# Equilibrium codeposition of a regular-solution alloy

Two metals A and B deposit from one bath into a single solid solution. The bath and the temperature fix the composition of the deposit that is in equilibrium with the bath. The problems below derive this composition, find when it jumps, and apply the result to a model of nickel–iron.

**Premises and conventions**

- Both ions have the same valence $n$. The reactions are $\mathrm{A}^{n+}+n\,e^-\to\mathrm{A}$ and $\mathrm{B}^{n+}+n\,e^-\to\mathrm{B}$, and no other electrode reaction is included.
- The bath is so large that deposition leaves its ion activities $a_{\mathrm A}$ and $a_{\mathrm B}$ unchanged. Temperature $T$ and pressure are fixed.
- $x$ is the mole fraction of A in the deposit, with $0<x<1$.
- $E_{\mathrm A}$ and $E_{\mathrm B}$ are the Nernst potentials of the pure metals in this bath, $E_i=E_i^\circ+\frac{RT}{nF}\ln a_i$. Both are measured against the same reference electrode, and both refer to the pure metal in the crystal structure of the solution.
- The molar Gibbs energy of mixing is that of a regular solution,
$$g(x)=RT\,[x\ln x+(1-x)\ln(1-x)]+W\,x(1-x).$$
The interaction energy $W$ is an energy per mole, independent of $x$. A negative $W$ favours mixing.
- Surface and strain energies are left out.

## Problem 1: chemical potentials in the alloy

Find the chemical potentials of A and B in the solution, relative to the pure metals.

**Solution.** Take $\nu_{\mathrm A}$ moles of A and $\nu_{\mathrm B}$ moles of B. The total Gibbs energy of mixing is
$$G=RT\left[\nu_{\mathrm A}\ln\frac{\nu_{\mathrm A}}{\nu_{\mathrm A}+\nu_{\mathrm B}}+\nu_{\mathrm B}\ln\frac{\nu_{\mathrm B}}{\nu_{\mathrm A}+\nu_{\mathrm B}}\right]+W\frac{\nu_{\mathrm A}\nu_{\mathrm B}}{\nu_{\mathrm A}+\nu_{\mathrm B}}.$$
The chemical potential of A is the derivative with respect to $\nu_{\mathrm A}$ at constant $\nu_{\mathrm B}$. In the bracket, the derivatives of the prefactors and of the logarithms leave $\ln x$. The last term gives $W\nu_{\mathrm B}^2/(\nu_{\mathrm A}+\nu_{\mathrm B})^2$. Hence
$$\mu_{\mathrm A}-\mu_{\mathrm A}^\circ=RT\ln x+W(1-x)^2,$$
and, by exchange of the two metals,
$$\mu_{\mathrm B}-\mu_{\mathrm B}^\circ=RT\ln(1-x)+Wx^2.$$

## Problem 2: equilibrium potential of each metal

At which electrode potential is A in the alloy in equilibrium with its ions? Do the same for B.

**Solution.** Depositing one mole of pure A at electrode potential $E$ changes the Gibbs energy by $nF(E-E_{\mathrm A})$. This vanishes at $E=E_{\mathrm A}$, and it is negative at lower potentials, where deposition is spontaneous. If the atoms enter the alloy instead, $\mu_{\mathrm A}-\mu_{\mathrm A}^\circ$ is added. Setting the sum to zero gives
$$E=E_{\mathrm A}-\frac{RT\ln x+W(1-x)^2}{nF}.$$
For B the same argument gives
$$E=E_{\mathrm B}-\frac{RT\ln(1-x)+Wx^2}{nF}.$$

## Problem 3: the codeposition condition

The deposit is one metallic conductor with one potential. Find the relation between its composition and the bath.

**Solution.** Equate the two expressions for $E$ and multiply by $nF$:
$$nF(E_{\mathrm A}-E_{\mathrm B})=RT\ln\frac{x}{1-x}+W\left[(1-x)^2-x^2\right].$$
Since $(1-x)^2-x^2=1-2x$,
$$\boxed{\,nF(E_{\mathrm A}-E_{\mathrm B})=RT\ln\frac{x}{1-x}+W(1-2x)\,}$$

A second form is useful for finding $x$ from the bath. Define
$$\theta=\frac{nF(E_{\mathrm A}-E_{\mathrm B})}{RT},\qquad w=\frac{W}{RT},\qquad u=\ln\frac{x}{1-x}.$$
Then $x=1/(1+e^{-u})$ and $1-2x=-\tanh(u/2)$, so
$$\theta=u-w\tanh\frac u2 .$$
For $w<0$ and $\theta\neq0$, both terms on the right have the sign of $u$, and therefore $|u|<|\theta|$. An ideal solution would have $u=\theta$. A negative interaction energy thus brings the composition closer to $x=1/2$ than in an ideal solution in the same bath.

## Problem 4: when is the composition unique?

For which $W$ does every value of $E_{\mathrm A}-E_{\mathrm B}$ belong to one composition?

**Solution.** Differentiate the right side of the boxed relation:
$$\frac{d}{dx}\left[RT\ln\frac{x}{1-x}+W(1-2x)\right]=\frac{RT}{x(1-x)}-2W.$$
The identity
$$\frac1{x(1-x)}=4+\frac{(1-2x)^2}{x(1-x)}$$
shows that the slope is smallest at $x=1/2$, where it equals $4RT-2W$.

For $W<2RT$ the slope is positive everywhere. For $W=2RT$ it vanishes at the single point $x=1/2$. In both cases the right side rises strictly from $-\infty$ to $+\infty$, so each bath has one solution $x$, which varies continuously with $E_{\mathrm A}-E_{\mathrm B}$.

For $W>2RT$ the slope is negative around $x=1/2$. Some baths then have several solutions, and the condition of equal potentials does not suffice to choose among them.

## Problem 5: the jump for $W>2RT$

Find the stable composition for $W>2RT$.

**Solution.** Depositing one mole of alloy of composition $x$ changes the Gibbs energy by
$$\Delta G(x)=nF\left[E-xE_{\mathrm A}-(1-x)E_{\mathrm B}\right]+g(x)=nF(E-E_{\mathrm B})+RT\,\varphi(x),$$
with
$$\varphi(x)=\frac{g(x)}{RT}-\theta x.$$
In stable equilibrium the deposit present has $\Delta G=0$ and no other composition has $\Delta G<0$. The stable composition is therefore the global minimum of $\varphi$. Setting $\varphi'(x)=0$ returns the boxed relation.

Because $g(x)=g(1-x)$,
$$\varphi(1-x)-\varphi(x)=-\theta(1-2x).$$
For $\theta>0$ this is negative for every $x<1/2$: each B-rich composition has an A-rich mirror image of lower $\varphi$. The minimum then lies at $x>1/2$. For $\theta<0$ it lies at $x<1/2$.

On the A-rich side, $\varphi'$ starts at $-\theta$ for $x=1/2$, first falls, and then rises to $+\infty$, since $\varphi''=1/[x(1-x)]-2w$ changes sign once there. For $\theta\ge0$ it thus has one zero with $x>1/2$, and this zero is the minimum. As $\theta\to0^+$ it tends to the solution $x_+>1/2$ of
$$\ln\frac{x_+}{1-x_+}=w(2x_+-1).$$
By symmetry, the limit from $\theta<0$ is $x_-=1-x_+$.

The composition therefore jumps from $x_-$ to $x_+$ when $E_{\mathrm A}-E_{\mathrm B}$ passes through zero. At $E_{\mathrm A}=E_{\mathrm B}$ the two phases coexist, and the interval between $x_-$ and $x_+$ is the miscibility gap. For a model alloy with an assumed ratio $W/RT$ of 3, the jump runs from $x_-$ = 0.0707 to $x_+$ = 0.929.

The mole fraction $x$ is varied along the horizontal axis, and the curves give the $\theta$ that the boxed relation assigns to it at fixed $W/RT$ of 0, 2 and 3. The first curve rises throughout, the second is level at $x=1/2$, and the third falls in the middle, so that it crosses $\theta=0$ three times. Its outer crossings are $x_-$ and $x_+$, between which the stable composition jumps.

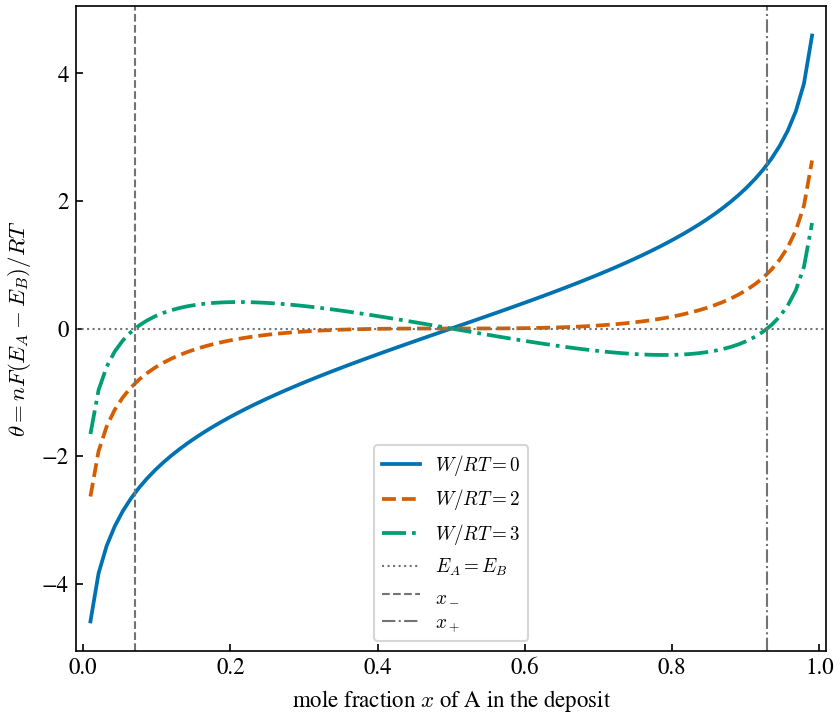

## Problem 6: nickel–iron with a weakly negative $W$

Let A be Ni and B be Fe, with $n=2$ and $T$ = 330 K. The deposit is modelled as an fcc solution. Compiled values list nickel as fcc (Blaschke) and iron as bcc (Sha 2006), so the potential of iron must be converted to the fcc structure.

The model uses these assumed parameters:

| Assumed quantity | Value |
|---|---|
| interaction energy $W$ | −2 kJ/mol |
| standard potential of fcc Ni | −0.25 V |
| standard potential of bcc Fe | −0.45 V |
| Gibbs energy $\delta$ of fcc Fe above bcc Fe | 5 kJ/mol |

1. Does the composition jump?
2. Which ratio of ion activities gives a deposit with $x_{\mathrm{Ni}}$ = 0.8?
3. Is this deposit stable against the formation of pure bcc iron?
4. What deposit is in equilibrium with a bath of equal ion activities?

**Solution.**

**1. No jump.** Here $W/RT$ = −0.729. This is below 2, so by Problem 4 the composition varies continuously with the bath.

**2. Activity ratio.** The boxed relation requires
$$E_{\mathrm{Ni}}-E_{\mathrm{Fe}}=\frac{1}{nF}\left[RT\ln\frac{x_{\mathrm{Ni}}}{1-x_{\mathrm{Ni}}}+W(1-2x_{\mathrm{Ni}})\right],$$
which is 25.9 mV. An ideal solution of the same composition would require 19.7 mV.

Pure fcc iron has a Gibbs energy higher by $\delta$ than bcc iron, so its standard potential is lower by $\delta/(nF)$, or 25.9 mV. The difference of standard potentials in the fcc structure is therefore
$$\Delta E^\circ=E^\circ_{\mathrm{Ni}}-E^\circ_{\mathrm{Fe,bcc}}+\frac{\delta}{nF},$$
which is 0.226 V. From the Nernst equations,
$$\frac{a_{\mathrm{Fe}}}{a_{\mathrm{Ni}}}=\exp\left\{\frac{nF\left[\Delta E^\circ-(E_{\mathrm{Ni}}-E_{\mathrm{Fe}})\right]}{RT}\right\},$$
which is 1.28 × 10⁶. The bath must hold this large excess of iron-ion activity because nickel has the higher standard potential.

The slope from Problem 4 gives the sensitivity of the composition,
$$\frac{dx_{\mathrm{Ni}}}{d(E_{\mathrm{Ni}}-E_{\mathrm{Fe}})}=\frac{nF}{RT/[x_{\mathrm{Ni}}(1-x_{\mathrm{Ni}})]-2W}.$$
It is 0.00912 per mV, against 0.0113 per mV for $W=0$. At a given composition, the negative $W$ makes the composition less sensitive to $E_{\mathrm{Ni}}-E_{\mathrm{Fe}}$.

**3. Stability against bcc iron.** Pure bcc iron does not form if the alloy potential lies above the Nernst potential of bcc iron. By Problem 2, with $E_{\mathrm{Fe}}=E_{\mathrm{Fe,bcc}}-\delta/(nF)$, this means
$$-RT\ln(1-x_{\mathrm{Ni}})-Wx_{\mathrm{Ni}}^2>\delta .$$
The left side is 5.70 kJ/mol, which exceeds $\delta$. At an iron-ion activity of 1, the alloy potential is −0.4464 V, which is 3.61 mV above that of bcc iron. In this model the alloy is stable against pure bcc iron.

**4. Equal ion activities.** Now $E_{\mathrm{Ni}}-E_{\mathrm{Fe}}=\Delta E^\circ$, so $\theta$ = 15.9. Solving $\theta=u-w\tanh(u/2)$ gives $u$ = 15.2, and
$$x_{\mathrm{Fe}}=\frac{1}{1+e^{u}}$$
is 2.61 × 10⁻⁷. This is 2.07 times the value for an ideal solution in the same bath. The negative $W$ raises the iron content, but the deposit remains nearly pure nickel. It also meets the stability condition of part 3.